# The Marcatili corner correction as a variational lower bound

The squared index of a rectangular channel waveguide is not a sum of a function of $x$ and a function of $y$. The separable Marcatili model makes it one by lowering the index in the four corner regions. Its mode is then a product of two slab modes, with propagation constant $\beta_s$. This page shows that

$$\beta_c^2=\beta_s^2+k_0^2\,(n_1^2-n_2^2)(1-G_x)(1-G_y)$$

restores the corners to first order and satisfies

$$\beta_s^2<\beta_c^2<\beta_0^2 .$$

Here $G_x$ and $G_y$ are the core fractions of the two slab modes, and $\beta_0$ belongs to the scalar fundamental mode of the true profile.

## 1. Premises and conventions

1. **Geometry.** The guide is uniform along $z$. The core occupies $|x|<a_x$, $|y|<a_y$, so $a_x$ and $a_y$ are half-widths. One cladding fills the rest of the plane.
2. **Materials.** The core index $n_1$ and the cladding index $n_2$ are real constants with $n_1>n_2>0$. The vacuum wavelength is $\lambda_0$, and $k_0=2\pi/\lambda_0$.
3. **Scalar model.** The field is $\psi(x,y)\,e^{i(\beta z-\omega t)}$, where $\psi$ and its gradient are continuous and $\psi$ obeys equation (1), with $\nabla$ the transverse gradient. Every statement below concerns this scalar equation.
4. **Modes.** A guided mode is a square-integrable solution with $\beta>k_0n_2$. The fundamental mode is the guided mode with the largest $\beta$.

The scalar wave equation is

$$\nabla^2\psi+k_0^2\,n^2(x,y)\,\psi=\beta^2\psi . \tag{1}$$

Let $\chi_x$ equal 1 for $|x|<a_x$ and 0 elsewhere, and define $\chi_y$ in the same way. The true profile is then

$$n^2=n_2^2+(n_1^2-n_2^2)\,\chi_x\chi_y .$$

We measure $\beta^2$ from the cladding value and define

$$K=k_0^2(n_1^2-n_2^2),\qquad E=\beta^2-k_0^2n_2^2,\qquad b=\frac{E}{K}.$$

The number $b$ is the normalised propagation constant. A subscript on $\beta$ carries over to $E$ and $b$. Equation (1) becomes the eigenvalue problem

$$H\psi=E\psi,\qquad H=\nabla^2+K\chi_x\chi_y . \tag{2}$$

With this sign convention the fundamental mode has the *largest* eigenvalue, so a variational estimate approaches it from below. All functions are taken real. We write $\langle f,g\rangle=\iint fg\,dx\,dy$ and $\|f\|^2=\langle f,f\rangle$.

## 2. The variational principle

For a square-integrable function $\phi$ with square-integrable gradient, define the Rayleigh quotient

$$Q[\phi]=\frac{\iint\left(K\chi_x\chi_y\,\phi^2-|\nabla\phi|^2\right)dx\,dy}{\iint\phi^2\,dx\,dy}. \tag{3}$$

If $H\phi$ is also square-integrable, integration by parts gives $Q[\phi]=\langle\phi,H\phi\rangle/\|\phi\|^2$.

The operator $H$ is the Laplacian plus a bounded real function, so it is self-adjoint. Equation (3) shows that $Q\le K$, so the spectrum of $H$ is bounded above. Call its highest point $E_0$.

By the spectral theorem, each normalised $\phi$ with square-integrable $H\phi$ defines a probability distribution $p$ on the spectrum. It gives the weight of each guided or radiation mode in $\phi$, and its first two moments are

$$\langle\phi,H\phi\rangle=\int E\,dp(E),\qquad \|H\phi\|^2=\int E^2\,dp(E). \tag{4}$$

The mean of a distribution cannot exceed the highest point of its support. Hence

$$Q[\phi]\le E_0 . \tag{5}$$

Equality requires all the weight to sit at $E_0$, which means $H\phi=E_0\phi$. This is the Rayleigh–Ritz theorem. By continuity of the quotient, (5) extends to every $\phi$ admitted in (3).

### The top of the spectrum is a guided mode

The term $K\chi_x\chi_y$ is bounded and vanishes outside a bounded region. By Weyl's theorem the essential spectrum of $H$ is therefore that of the Laplacian, $E\le0$, and any positive point of the spectrum is an isolated eigenvalue. It remains to show that $E_0>0$.

Let $r=\sqrt{x^2+y^2}$, let $\ell=\sqrt{a_x^2+a_y^2}$ be the half-diagonal of the core, and try $\phi=e^{-\tau}$ with $\tau=(r/\ell)^\sigma$ and $\sigma>0$. Since $r\,d\phi/dr=-\sigma\tau e^{-\tau}$ and $dr/r=d\tau/(\sigma\tau)$,

$$\iint|\nabla\phi|^2\,dx\,dy=2\pi\sigma\int_0^\infty\tau e^{-2\tau}\,d\tau=\frac{\pi\sigma}{2}.$$

Inside the core $r\le\ell$, so $\phi^2\ge e^{-2}$ there. The numerator of (3) is thus at least $4Ka_xa_ye^{-2}-\pi\sigma/2$, which is positive for small enough $\sigma$. By (5), $E_0>0$ for every core size. The fundamental mode therefore exists, and $E_0=\beta_0^2-k_0^2n_2^2$.

## 3. The separable profile

Replace the product $\chi_x\chi_y$ by the sum $\chi_x+\chi_y-1$:

$$n_s^2=n_2^2+(n_1^2-n_2^2)(\chi_x+\chi_y-1).$$

The two profiles compare as follows.

| Region | $(\chi_x,\chi_y)$ | True $n^2$ | Separable $n_s^2$ |
|---|---|---|---|
| Core | $(1,1)$ | $n_1^2$ | $n_1^2$ |
| Four side strips | $(1,0)$ or $(0,1)$ | $n_2^2$ | $n_2^2$ |
| Four corners | $(0,0)$ | $n_2^2$ | $2n_2^2-n_1^2$ |

The corners are the unbounded regions where both $|x|>a_x$ and $|y|>a_y$. Their indicator function is $C=(1-\chi_x)(1-\chi_y)$. Expanding this product gives

$$\chi_x\chi_y=(\chi_x+\chi_y-1)+C .$$

The operator of the true guide therefore splits, with no term dropped, as

$$H=H_s+KC,\qquad H_s=h_x+h_y-K, \tag{6}$$

where

$$h_x=\partial_x^2+K\chi_x,\qquad h_y=\partial_y^2+K\chi_y .$$

Each of $h_x$ and $h_y$ describes a symmetric slab with core index $n_1$ and cladding index $n_2$.

## 4. The slab mode and its core fraction

We solve $h_xX=Kb_xX$, where $b_x$ is the normalised propagation constant of the slab. In this section the subscript $x$ is dropped from $a$, $u$, $w$, $V$ and $G$. An even, continuous, decaying solution has the form

$$X(x)=\begin{cases}A\cos(ux/a), & |x|\le a,\\[2pt] A\cos u\;e^{-w(|x|-a)/a}, & |x|>a.\end{cases}$$

Substitution gives $Kb_x=K-u^2/a^2$ inside the core and $Kb_x=w^2/a^2$ outside. With the normalised frequency $V=a\sqrt K$, these read

$$u^2+w^2=V^2,\qquad b_x=\frac{w^2}{V^2}=1-\frac{u^2}{V^2}. \tag{7}$$

Continuity of $X'$ at $x=a$ requires $w=u\tan u$. On the branch $0<u<\pi/2$, combining this with (7) gives

$$u=V\cos u,\qquad w=V\sin u . \tag{8}$$

The function $u/\cos u$ rises monotonically from 0 to infinity on this branch, so (8) has one root for each $V>0$. The corresponding $X$ has no node. By Sturm's oscillation theorem it belongs to the largest eigenvalue of $h_x$.

Using (8), the integrals of $X^2$ over the core and the cladding are

$$\int_{|x|<a}X^2\,dx=A^2a\left(1+\frac{\sin u\cos u}{u}\right)=A^2a\left(1+\frac{w}{V^2}\right),$$

$$\int_{|x|>a}X^2\,dx=A^2a\,\frac{\cos^2u}{w}=A^2a\,\frac{u^2}{V^2w}.$$

Because $u^2+w^2=V^2$, their sum is $A^2a(1+1/w)$. We normalise $\int X^2dx=1$ by choosing $A^2=w/[a(1+w)]$. The **core fraction** is $G=\int\chi_xX^2\,dx$, and the cladding integral gives its complement:

$$1-G=\frac{u^2}{V^2(1+w)}=\frac{1-b_x}{1+w}. \tag{9}$$

Since $0<b_x<1$ and $w>0$, we have $0<G<1$.

The gradient integral follows from the slab equation. Multiply $X''+K\chi_xX=Kb_xX$ by $X$ and integrate by parts. The boundary terms vanish because $X$ decays, which leaves

$$\int X'^2\,dx=K\,(G-b_x). \tag{10}$$

The same steps with $a_y$ in place of $a_x$ give the normalised mode $Y(y)$ and the quantities $V_y$, $u_y$, $w_y$, $b_y$ and $G_y$.

## 5. The separable mode

The product $\psi_s=X(x)Y(y)$ is normalised. The operator $h_x$ acts on the first factor and $h_y$ on the second, so (6) gives

$$H_s\psi_s=E_s\psi_s,\qquad E_s=Kb_s,\qquad b_s=b_x+b_y-1 . \tag{11}$$

Adding $k_0^2n_2^2$ to $E_s$ and using (7) gives the separable Marcatili value

$$\beta_s^2=k_0^2n_1^2-\frac{u_x^2}{a_x^2}-\frac{u_y^2}{a_y^2}. \tag{12}$$

The spectrum of each slab operator consists of the continuum $E\le0$ and finitely many simple positive eigenvalues. The spectrum of $H_s$ consists of the sums of one point from each slab spectrum, shifted by $-K$. Both factors of $\psi_s$ belong to the top eigenvalue of their slab. Therefore $E_s$ is the top of the spectrum of $H_s$, is simple, and is separated from the rest by a gap.

## 6. The lower bound

We now use $\psi_s$ as a trial function for the true operator $H$. It is admissible, because it and its gradient are continuous and decay exponentially, and its second derivatives are square-integrable.

The weight of $\psi_s^2$ in the corners factorises, since both $C$ and $\psi_s^2$ are products:

$$P=\langle\psi_s,C\psi_s\rangle=\int(1-\chi_x)X^2\,dx\int(1-\chi_y)Y^2\,dy=(1-G_x)(1-G_y). \tag{13}$$

By (9), $0<P<1$. Equations (6), (11) and (13) then give

$$Q[\psi_s]=\langle\psi_s,H_s\psi_s\rangle+K\langle\psi_s,C\psi_s\rangle=E_s+KP\equiv E_c . \tag{14}$$

The same value follows from (3) without any use of the separable profile. The core term is $KG_xG_y$, and (10) supplies the two gradient terms:

$$\frac{Q[\psi_s]}{K}=G_xG_y-(G_x-b_x)-(G_y-b_y)=b_x+b_y-1+(1-G_x)(1-G_y).$$

The corrected value is thus a Rayleigh quotient of the true guide, and (5) gives $E_c\le E_0$.

### Both inequalities are strict

The inequality $E_s<E_c$ follows from $P>0$. Equality of $E_c$ and $E_0$ would require $\psi_s$ to be an eigenfunction of $H$ with eigenvalue $E_c$. From (6) and (14), the residual of that eigenvalue equation is

$$(H-E_c)\,\psi_s=K\,(C-P)\,\psi_s .$$

An indicator function obeys $C^2=C$, so

$$\|(H-E_c)\psi_s\|^2=K^2\left(P-2P^2+P^2\right)=K^2P(1-P). \tag{15}$$

This is positive, so $\psi_s$ is not such an eigenfunction and $E_c<E_0$. Adding $k_0^2n_2^2$ throughout gives the result:

$$\boxed{\;\beta_s^2<\beta_c^2=\beta_s^2+k_0^2(n_1^2-n_2^2)(1-G_x)(1-G_y)<\beta_0^2\;} \tag{16}$$

In normalised form, with (9) inserted,

$$b_c=b_x+b_y-1+\frac{(1-b_x)(1-b_y)}{(1+w_x)(1+w_y)}<b_0 . \tag{17}$$

The proof used premises 1 to 4 and no assumption that $P$ is small. Within the scalar model, (16) holds for every core size, aspect ratio and index step. The correction moves $\beta_s^2$ towards $\beta_0^2$ and cannot overshoot it.

## 7. The added term is the first-order correction

To give "first order" a definite meaning, restore the corners gradually:

$$H(\eta)=H_s+\eta KC .$$

The value $\eta=0$ is the separable model, and $\eta=1$ is the true guide. Let $E(\eta)$ be the top of the spectrum of $H(\eta)$.

Section 5 showed that $E_s$ is simple and isolated, and the perturbation $KC$ is bounded. Under these conditions the Kato–Rellich theorem makes $E(\eta)$ and its normalised eigenfunction $\psi(\eta)$ analytic near $\eta=0$. Differentiate $H(\eta)\psi(\eta)=E(\eta)\psi(\eta)$ at $\eta=0$, writing a dot for the derivative:

$$(H_s-E_s)\,\dot\psi+KC\psi_s=\dot E(0)\,\psi_s .$$

Take the inner product with $\psi_s$. The first term drops out, because $H_s$ is self-adjoint and $(H_s-E_s)\psi_s=0$. What remains is $\dot E(0)=KP$, so

$$E(\eta)=E_s+\eta KP+O(\eta^2). \tag{18}$$

The corrected value $E_c$ is this expansion cut after the linear term and evaluated at $\eta=1$. The expansion parameter is the fraction $\eta$ of the corner deficit in $n^2$ that has been restored.

The two readings of $E_c$ are linked by convexity. For a fixed trial function, the Rayleigh quotient of $H(\eta)$ is a straight line in $\eta$. By the Rayleigh–Ritz theorem, $E(\eta)$ is the supremum of all these lines, and a supremum of straight lines is convex. The line that belongs to $\psi_s$ is $E_s+\eta KP$, which by (18) is the tangent at $\eta=0$. A convex function lies on or above its tangents, and at $\eta=1$ this is again $E_c\le E_0$.

## 8. How far below the true value the bound lies

### Small cores

For a square core, (8) gives $b_x=b_y=\sin^2u$ and $w=u\tan u$. Equation (17) becomes

$$b_c=2\sin^2u-1+\frac{\cos^4u}{(1+u\tan u)^2}=-2u^2+O(u^4).$$

Since $u\to0$ as $V\to0$, $b_c$ is negative for a small enough square core. The bound is then still true, but it is weaker than the statement $b_0>0$ of Section 2. It improves on that statement when $b_c>0$.

### An upper limit on the remaining error

The residual (15) also limits the error from above, under two further conditions:

$$b_c>0,\qquad \sqrt{V_x^2+V_y^2}<j_{1,1}. \tag{19}$$

Here $j_{1,1}$ = 3.832 is the first positive zero of the Bessel function $J_1$.

Consider the functions that are even in both $x$ and $y$, a class that $H$ maps into itself. It contains $\psi_s$. It also contains the fundamental mode, which by the ground-state theorem for Schrödinger operators is nondegenerate and positive, and hence unchanged by either reflection.

The rectangular core lies inside a circular core of radius $\ell$ with the same indices. That step-index fibre has normalised frequency $\ell\sqrt K=\sqrt{V_x^2+V_y^2}$. Its scalar modes in our class vary as $\cos l\theta$ with even $l$, where $\theta$ is the polar angle. After $\mathrm{LP}_{01}$, the first of them to be guided are $\mathrm{LP}_{02}$ and $\mathrm{LP}_{21}$, both with cutoff $j_{1,1}$. Under (19) the fibre therefore has one positive eigenvalue in the class.

Shrinking the core from the circle to the rectangle cannot raise any Rayleigh quotient. By the min–max theorem, $H$ then has no positive eigenvalue in the class other than $E_0$.

The distribution $p$ of $\psi_s$ is consequently confined to the point $E_0$ and the half-line $E\le0$. On both, $E(E-E_0)\ge0$. Averaging this inequality with (4) gives

$$\|H\psi_s\|^2-E_0E_c\ge0 .$$

By (14) and (15), $\|H\psi_s\|^2=E_c^2+K^2P(1-P)$. Dividing by $KE_c$, which is positive, gives Temple's inequality for this problem:

$$b_c<b_0\le b_U\equiv b_c+\frac{P(1-P)}{b_c}. \tag{20}$$

## 9. Numerical illustration

Take a model doped-silica channel guide at a wavelength of 1550 nm with an index contrast of 0.75 percent, the contrast being defined as

$$\Delta=\frac{n_1^2-n_2^2}{2n_1^2}.$$

We assume a cladding index of 1.45 and a square core of side 6 µm. The results below belong to this model.

The core index is $n_1=n_2/\sqrt{1-2\Delta}$ = 1.46100. The two slabs are identical, with half-width $a$ = 3.0 µm and $V$ = 2.176. Equations (7) to (9) and (13) give:

| Quantity | Value |
|---|---|
| $u$ | 1.0613 |
| $w$ | 1.8997 |
| $b_x=b_y$ | 0.7621 |
| $G_x=G_y$ | 0.9180 |
| Corner weight $P$ | 0.00673 |

Both conditions (19) are met: $b_c$ = 0.5310 is positive, and $\sqrt2\,V$ = 3.077 is below $j_{1,1}$. The upper limit (20) therefore applies.

For a comparison that makes no use of the slab modes, we maximise (3) over a cosine basis. The basis functions are $L^{-1}\cos(q_mx)\cos(q_ny)$ inside the box $|x|,|y|<L$ and zero outside. We take $q_m=(m+\tfrac12)\pi/L$, with $m,n=0,\dots,9$ and $L$ = 10 µm. These functions are orthonormal and continuous, and the numerator of (3) has the matrix

$$M_{mn,m'n'}=K\,S_{mm'}S_{nn'}-(q_m^2+q_n^2)\,\delta_{mm'}\delta_{nn'},$$

$$S_{mm'}=\frac1L\int_{-a}^{a}\cos(q_mx)\cos(q_{m'}x)\,dx .$$

Its largest eigenvalue, written $Kb_R$, is the largest Rayleigh quotient within the basis. By (5), this Ritz value is another lower bound: $b_R\le b_0$.

Each $b$ converts to an effective index through $n_{\mathrm{eff}}=\beta/k_0=\sqrt{n_2^2+b\,(n_1^2-n_2^2)}$.

| Estimate | Relation to $b_0$ | $b$ | $n_{\mathrm{eff}}$ |
|---|---|---|---|
| Separable, $b_s$ | below | 0.5242 | 1.455776 |
| Corner-corrected, $b_c$ | below | 0.5310 | 1.455850 |
| Cosine basis, $b_R$ | not above | 0.5333 | 1.455876 |
| Upper limit, $b_U$ | not below | 0.5436 | 1.455989 |

The values are ordered as $b_s<b_c<b_R<b_U$. Since $b_0\ge b_R$, the cosine basis confirms independently that the corrected value lies below the true one.

The values $b_s$, $b_c$ and $b_U$ close in on one another as the square core grows and the corner weight $P=b_c-b_s$ falls. They are plotted against the core side at fixed $\lambda_0$ = 1550 nm, $\Delta$ = 0.75 percent and $n_2$ = 1.45, over a range where both conditions (19) hold, so $b_0$ lies between the upper two curves. Towards small cores the corner correction grows, and the upper limit turns upward and becomes loose, because (20) divides by a shrinking $b_c$.

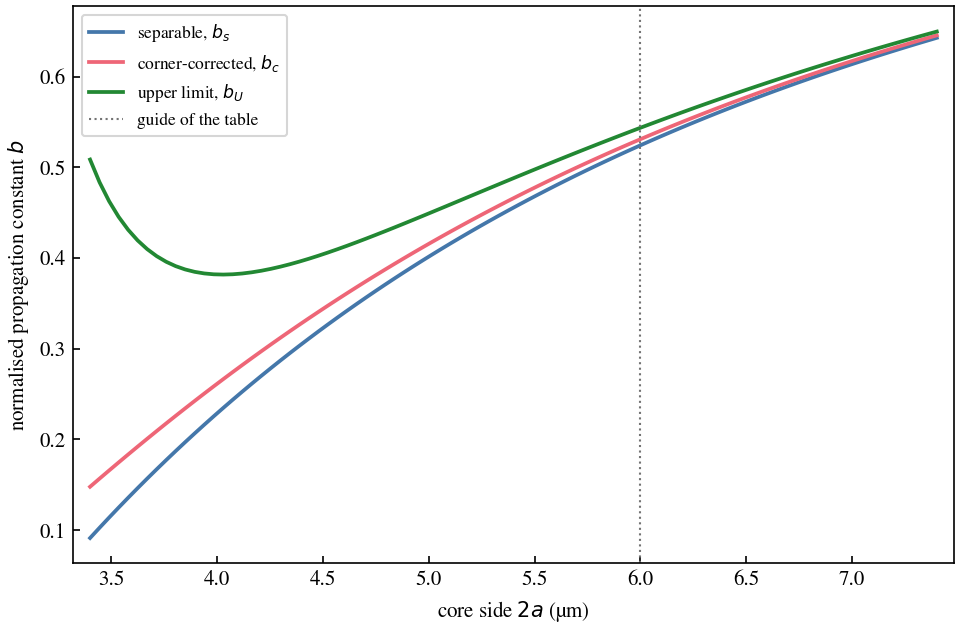

The corner term raises the effective index by 7.4 × 10⁻⁵. The true scalar effective index is higher still, by an amount between 2.5 × 10⁻⁵ and 1.4 × 10⁻⁴. The correction thus removes a share $P/(b_0-b_s)$ of the separable model's error in $\beta^2$, and for this guide that share lies between 35 and 75 percent.